\section*{Kernel of the half-filled Hubbard dimer: five changes}

\subsection*{Model and conventions}

Two electrons occupy two equivalent orbitals, the dangling bonds of a model dimer on a semiconductor surface. With hopping $t>0$, on-site repulsion $U>0$ and a potential $v$,
\begin{equation}
\hat H=-t\sum_\sigma\left(c^\dagger_{1\sigma}c_{2\sigma}+c^\dagger_{2\sigma}c_{1\sigma}\right)+U\sum_{i=1,2}\hat n_{i\uparrow}\hat n_{i\downarrow}+v\hat N,\qquad \hat N=\hat n_1-\hat n_2 .
\end{equation}
The site energies differ by $2v$. Premises: fixed nuclei, zero temperature, no damping, and response linear in a drive $\delta v$ about $v=0$, or about $v=v_0$ in change (e). Set $\hbar=1$, so a frequency $\omega$ is an energy. The values $t=0.4$ eV and $U=1.0$ eV are assumed, and every number below belongs to this model.

Write $n=\langle\hat N\rangle$ and define the response by $\delta n(\omega)=\chi(\omega)\,\delta v(\omega)$. The Kohn--Sham system has the same $t$, no interaction, and a potential $v+v_{\rm Hxc}$ that reproduces $n$. Its response is $\chi_s$. The Hartree-exchange-correlation kernel $f\equiv f_{\rm Hxc}$ is defined by $\delta v_{\rm Hxc}=f\,\delta n$. Then $\delta n=\chi_s(\delta v+f\,\delta n)$, which is the Dyson equation:
\begin{equation}
\chi=\frac{\chi_s}{1-\chi_s f},\qquad f=\frac1{\chi_s}-\frac1\chi .
\label{eq:dyson}
\end{equation}

\subsection*{Question}

Predict the sign and size of the effect on the response and the kernel when, one change at a time,
\begin{itemize}
\item[(a)] $U$ rises by 10\,\%;
\item[(b)] $t$ falls by 10\,\%;
\item[(c)] the drive frequency rises from zero to the resonance and beyond;
\item[(d)] the kernel in the Dyson equation is frozen at its static value;
\item[(e)] a static potential $v_0=20$ meV makes the sites inequivalent.
\end{itemize}

\subsection*{The kernel}

$\hat H$ conserves spin, and the triplet states have energy zero. The singlets are the covalent state $|C\rangle$, with one electron on each site, and the ionic states $|\pm\rangle=(|20\rangle\pm|02\rangle)/\sqrt2$, where the digits are site occupations. Since $\hat N|C\rangle=0$ and $\hat N|\pm\rangle=2|\mp\rangle$, in the order $C,+,-$ and with the phase of $|C\rangle$ chosen to make the hopping element negative,
\begin{equation}
H=\begin{pmatrix}0&-2t&0\\-2t&U&2v\\0&2v&U\end{pmatrix}.
\label{eq:matrix}
\end{equation}
Define
\begin{equation}
R=\sqrt{U^2+16t^2},\qquad W=\frac{U+R}{2},\qquad W(W-U)=W(R-W)=4t^2 .
\label{eq:RW}
\end{equation}
At $v=0$, with $a=\sqrt{W/R}$ and $b=\sqrt{(R-W)/R}<a$, the eigenstates are
\begin{equation}
|0\rangle=a|C\rangle+b|+\rangle,\qquad |1\rangle=|-\rangle,\qquad |2\rangle=-b|C\rangle+a|+\rangle ,
\end{equation}
with energies $U-W$, $U$ and $W$. As $U-W<0$, the ground state is $|0\rangle$. The singlet excitation energies are $\omega_1=W$ and $\omega_2=R$.

For a nondegenerate ground state and $\omega$ off resonance, the Lehmann representation reads
\begin{equation}
\chi(\omega)=\sum_{m>0}\frac{A_m}{\omega^2-\omega_m^2},\qquad A_m=2\omega_m|\langle m|\hat N|0\rangle|^2 .
\label{eq:lehmann}
\end{equation}
Here $\hat N|0\rangle=2b|1\rangle$, so $A_2=0$ and one pole remains, of strength $A=8Wb^2$. By symmetry the static Kohn--Sham potential is zero, so $\chi_s$ is the case $U=0$:
\begin{equation}
\chi=\frac{A}{\omega^2-W^2},\qquad A=\frac{32t^2}{R},\qquad \chi_s=\frac{8t}{\omega^2-4t^2}.
\label{eq:chi}
\end{equation}
Insertion in \eqref{eq:dyson} gives the result:
\begin{equation}
f(\omega)=\frac{\omega^2-4t^2}{8t}-\frac{R\,(\omega^2-W^2)}{32t^2}=f_0-\kappa\,\omega^2 .
\label{eq:kernel}
\end{equation}
The kernel has no pole at finite $\omega$.

Let $X=-\chi(0)=A/W^2$ be the static response; its Kohn--Sham counterpart is $X_s=2/t$. Let $y=W/2t$, which exceeds 1 and increases with $U/t$. From \eqref{eq:RW}, $U=2t(y-1/y)$ and $R=2t(y+1/y)$, so
\begin{equation}
f_0=\frac1X-\frac t2=\frac U4\left(\frac{y^2}{2}+\frac{y}{1+y}\right),\qquad
\kappa=\frac1A-\frac1{8t}=\frac{(y-1)^2}{16\,t\,y}.
\label{eq:coeff}
\end{equation}
The mean-field interaction energy is $U(n_1^2+n_2^2)/4=U/2+Un^2/8$. Its second derivative with respect to $n$ is the Hartree-exchange kernel $U/4$, and \eqref{eq:coeff} gives $f_0>U/4$.

The hopping energy of the ground state is $T=-4t\,ab=-8t^2/R$, so $A=-4T$. Thus $\kappa>0$ expresses that the interaction reduces $|T|$ below its Kohn--Sham value $2t$.

Starting values: $R=1.89$ eV, $W=1.44$ eV, $y=1.80$, $A=2.71$ eV, $X=1.30$ eV$^{-1}$, $f_0=0.568$ eV and $\kappa=0.0560$ eV$^{-1}$.

\subsection*{Sensitivities}

For a quantity $Q$ define $s_U=\partial\ln Q/\partial\ln U$ and $s_t=\partial\ln Q/\partial\ln t$. To first order,
\begin{equation}
\frac{\Delta Q}{Q}=s_U\frac{\Delta U}{U}+s_t\frac{\Delta t}{t}.
\label{eq:first}
\end{equation}
Put $u=U/R=0.530$ and $Z=4t/R=0.848$, so that $u^2+Z^2=1$. Differentiating \eqref{eq:RW} gives $s_U=u^2$ for $R$ and $s_U=u$ for $W$. The other $s_U$ follow from \eqref{eq:chi} and \eqref{eq:coeff}. Each quantity is homogeneous in $(t,U)$, so by Euler's theorem $s_U+s_t=1$ for the energies $W,A,f_0$ and $s_U+s_t=-1$ for the inverse energies $X,\kappa$.
\begin{center}
\begin{tabular}{ccccc}
$Q$ & $s_U$ & value & $s_t$ & value\\ \hline
$W$ & $u$ & $0.53$ & $1-u$ & $0.47$\\
$A$ & $-u^2$ & $-0.28$ & $1+u^2$ & $1.28$\\
$X$ & $-u(2+u)$ & $-1.34$ & $u^2+2u-1$ & $0.34$\\
$f_0$ & $u(2+u)/(Xf_0)$ & $1.81$ & $1-u(2+u)/(Xf_0)$ & $-0.81$\\
$\kappa$ & $1+Z$ & $1.85$ & $-(2+Z)$ & $-2.85$
\end{tabular}
\end{center}

\subsection*{(a) Stronger repulsion}

\emph{Reasoning.} The ionic state $|1\rangle$ rises by $\Delta U$. By the Hellmann--Feynman theorem the ground state rises by $b^2\Delta U$ to first order, which is less, so $W$ increases. The product $ab=2t/R$ falls, and with it $|T|$ and $A$. A smaller strength over a larger gap gives a smaller $X$. Since $\chi_s$ does not contain $U$, the kernel carries the whole change: by \eqref{eq:coeff}, $f_0$ and $\kappa$ both rise.

\emph{Calculation.} The first row is the prediction \eqref{eq:first}. The second evaluates \eqref{eq:RW}, \eqref{eq:chi} and \eqref{eq:coeff} at $U=1.10$ eV. Entries are changes in percent.
\begin{center}
\begin{tabular}{lccccc}
 & $W$ & $A$ & $X$ & $f_0$ & $\kappa$\\ \hline
predicted & $5.3$ & $-2.8$ & $-13.4$ & $18.1$ & $18.5$\\
calculated & $5.4$ & $-2.8$ & $-12.5$ & $19.3$ & $19.1$
\end{tabular}
\end{center}
The static kernel grows by a larger fraction than $U$, because the prefactor $U/4$ and the bracket in \eqref{eq:coeff} both increase.

\subsection*{(b) Weaker hopping}

\emph{Reasoning.} The energy of $|1\rangle$ does not contain $t$, while the ground state loses binding, so $W$ falls. Its exponent $1-u$ is below 1, so it falls by a smaller fraction than the Kohn--Sham gap $2t$. Both $t$ and $ab$ decrease, so $A$ falls. Since $y$ rises, \eqref{eq:coeff} makes $f_0$ and $\kappa$ rise at unchanged $U$.

In $X=A/W^2$ the lost strength competes with the smaller gap. The exponent $u^2+2u-1$ increases with $u$ and vanishes at $u=\sqrt2-1$. With $U/t=4u/\sqrt{1-u^2}$ this is
\begin{equation}
\left(\frac Ut\right)_{\!c}=\sqrt{8\left(\sqrt2-1\right)}=1.82.
\end{equation}
Below this ratio weaker hopping raises $X$, and above it weaker hopping lowers $X$. The model has $U/t=2.50$, so $X$ falls, whereas $X_s=2/t$ rises.

\emph{Calculation.} At $t=0.360$ eV the changes in percent are:
\begin{center}
\begin{tabular}{lccccc}
 & $W$ & $A$ & $X$ & $f_0$ & $\kappa$\\ \hline
predicted & $-4.7$ & $-12.8$ & $-3.4$ & $8.1$ & $28.5$\\
calculated & $-4.6$ & $-12.8$ & $-4.2$ & $9.4$ & $34.8$
\end{tabular}
\end{center}
The Kohn--Sham response $X_s$ rises by 11.1\,\%. In $1/X=t/2+f_0$ the first term drops by 20.0 meV and the second gains 53.3 meV, so the kernel reverses the sign of the effect. Holding $f_0$ at its starting value would give a rise of $X$ by 2.7\,\%.

\subsection*{(c) Higher drive frequency}

\emph{Reasoning.} Since $\kappa>0$, the kernel falls as $\omega$ rises. At resonance $1/\chi=0$, so \eqref{eq:dyson} and \eqref{eq:RW} fix its value:
\begin{equation}
f(W)=\frac{W^2-4t^2}{8t}=\frac U4\,y,\qquad \frac U4<f(W)<f_0 .
\label{eq:res}
\end{equation}
Up to the resonance the kernel therefore stays above the Hartree-exchange value. It changes sign at $\omega_0=\sqrt{f_0/\kappa}>W$.

At large $\omega$, \eqref{eq:chi} gives $\chi/\chi_s\to A/8t=Z<1$. A bounded kernel would give $\chi_s f\to0$ and hence $\chi/\chi_s\to1$. The reduced strength thus requires $f$ to go to $-\infty$ as $\omega^2$.

\emph{Calculation.} Equation \eqref{eq:kernel} gives $f(2t)=0.532$ eV and $f(W)=0.451$ eV, against $U/4=0.250$ eV. Between $\omega=0$ and the resonance the kernel loses 20.6\,\%. It turns negative at $\omega_0=3.18$ eV. At $\omega=2t$, where $\chi_s$ diverges, the interacting response is finite: $\chi=-1/f(2t)=-1.88$ eV$^{-1}$. At large $\omega$ the response is smaller in magnitude than $\chi_s$ by 15.2\,\%.

The plot below shows the kernel \eqref{eq:kernel} for the starting values $t=0.4$ eV and $U=1.0$ eV, to which the marked lines refer, and for change (a), $U=1.10$ eV, and change (b), $t=0.360$ eV. The starting curve is still above $U/4$ at the resonance $W$ and crosses zero at $\omega_0$. Both changes raise the static value $f_0$ and steepen the fall, so with weaker hopping the kernel drops below the starting curve beyond $\omega=1.65$ eV, and with stronger repulsion only beyond 3.19 eV.

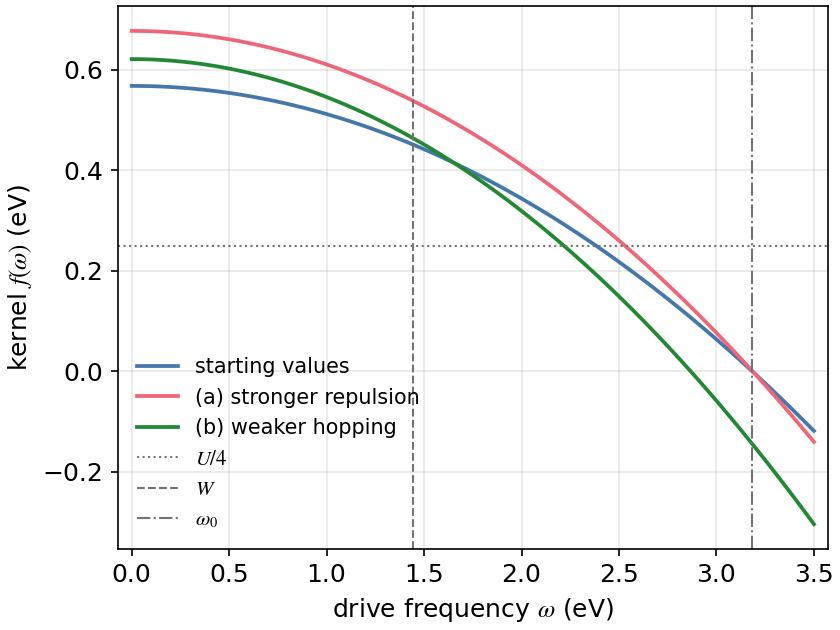

\subsection*{(d) Kernel frozen at its static value}

\emph{Reasoning.} A constant kernel $\bar f$ in \eqref{eq:dyson} gives
\begin{equation}
\bar\chi=\frac{8t}{\omega^2-\Omega^2},\qquad \Omega^2=4t^2+8t\bar f .
\label{eq:const}
\end{equation}
It moves the pole and leaves the strength at $8t$, which exceeds $A$. The pole lies at $W$ for $\bar f=f(W)$. By \eqref{eq:res} the adiabatic choice $\bar f=f_0$ is larger, so it puts the resonance too high. The excess $f_0-f(W)=\kappa W^2$ gives $\Omega^2-W^2=8t\kappa W^2$. To first order in $\kappa$ the predicted relative shift is $4t\kappa$, or 9.0\,\%.

\emph{Calculation.} From \eqref{eq:coeff}, $1+8t\kappa=1/Z$. Hence
\begin{equation}
\Omega=\frac{W}{\sqrt Z},\qquad 8t=\frac AZ .
\end{equation}
The resonance moves to 1.57 eV, up by 8.6\,\%, and its strength rises by 17.9\,\%. The two factors cancel in $8t/\Omega^2=X$, so the static response is unchanged. Both shifts grow with $U/t$, because $Z$ falls.

The choice $\bar f=U/4$ lies below $f(W)$ and shifts the resonance the other way. Equation \eqref{eq:const} gives $\Omega=\sqrt{4t^2+2tU}=1.20$ eV, down by 16.9\,\%.

\subsection*{(e) Inequivalent sites}

\emph{Reasoning.} The term $v_0\hat N$ couples $|1\rangle$ to $|0\rangle$ with element $2bv_0$ and to $|2\rangle$ with element $2av_0$. Expand in the larger of the two mixing amplitudes, $2av_0/(R-W)=0.0789$. The first coupling pushes $|0\rangle$ and $|1\rangle$ apart, and the second pushes $|1\rangle$ down. To second order in $v_0$,
\begin{equation}
\omega_1-W=v_0^2\left(\frac{8b^2}{W}-\frac{4a^2}{R-W}\right)=\frac{4v_0^2}{R}\left(\frac2{y^2}-y^2\right).
\label{eq:shift}
\end{equation}
The shift is negative for $y^4>2$. The model has $y^4=10.6$, so the resonance moves down.

To first order $|0\rangle$ gains the admixture $-(2bv_0/W)|1\rangle$ and $|2\rangle$ gains $[2av_0/(R-W)]|1\rangle$. The transition between the perturbed states becomes allowed. To leading order,
\begin{equation}
\langle2|\hat N|0\rangle=4ab\,v_0\left(\frac1{R-W}-\frac1W\right)=\frac{2Uv_0}{tR},\qquad A_2=\frac{8U^2v_0^2}{t^2R}.
\label{eq:A2}
\end{equation}
Now \eqref{eq:lehmann} has two poles of positive strength, and $\chi$ vanishes between them at $\omega_p$:
\begin{equation}
\omega_p^2=\frac{A_1\omega_2^2+A_2\omega_1^2}{A_1+A_2},\qquad \omega_2-\omega_p\simeq\frac{A_2\,(R^2-W^2)}{2RA},
\label{eq:pole}
\end{equation}
where the second form holds to order $v_0^2$. The Kohn--Sham system still has two orbitals and one transition, so $1/\chi_s$ remains a polynomial in $\omega^2$. By \eqref{eq:dyson} the kernel acquires a pole at $\omega_p$, below the second excitation.

\emph{Calculation.} Diagonalise \eqref{eq:matrix} at $v=v_0$. An eigenvalue $E$ has the unnormalised eigenvector $(-2t/E,\,1,\,2v_0/(E-U))$, and \eqref{eq:lehmann} gives the strengths. The predictions are the leading-order forms in \eqref{eq:shift}, \eqref{eq:A2} and \eqref{eq:pole}. Entries are in meV.
\begin{center}
\begin{tabular}{lccc}
 & $\omega_1-W$ & $A_2$ & $\omega_2-\omega_p$\\ \hline
predicted & $-2.24$ & $10.60$ & $1.53$\\
calculated & $-2.22$ & $10.38$ & $1.51$
\end{tabular}
\end{center}
The pole of the kernel lies at $\omega_p=1.888$ eV. Exchanging the sites reverses $v_0$ and leaves $\chi$ unchanged, so all three effects are even in $v_0$. As $v_0\to0$, the zero and the second pole of $\chi$ merge at $\omega=R$ and cancel, which restores the pole-free kernel \eqref{eq:kernel}.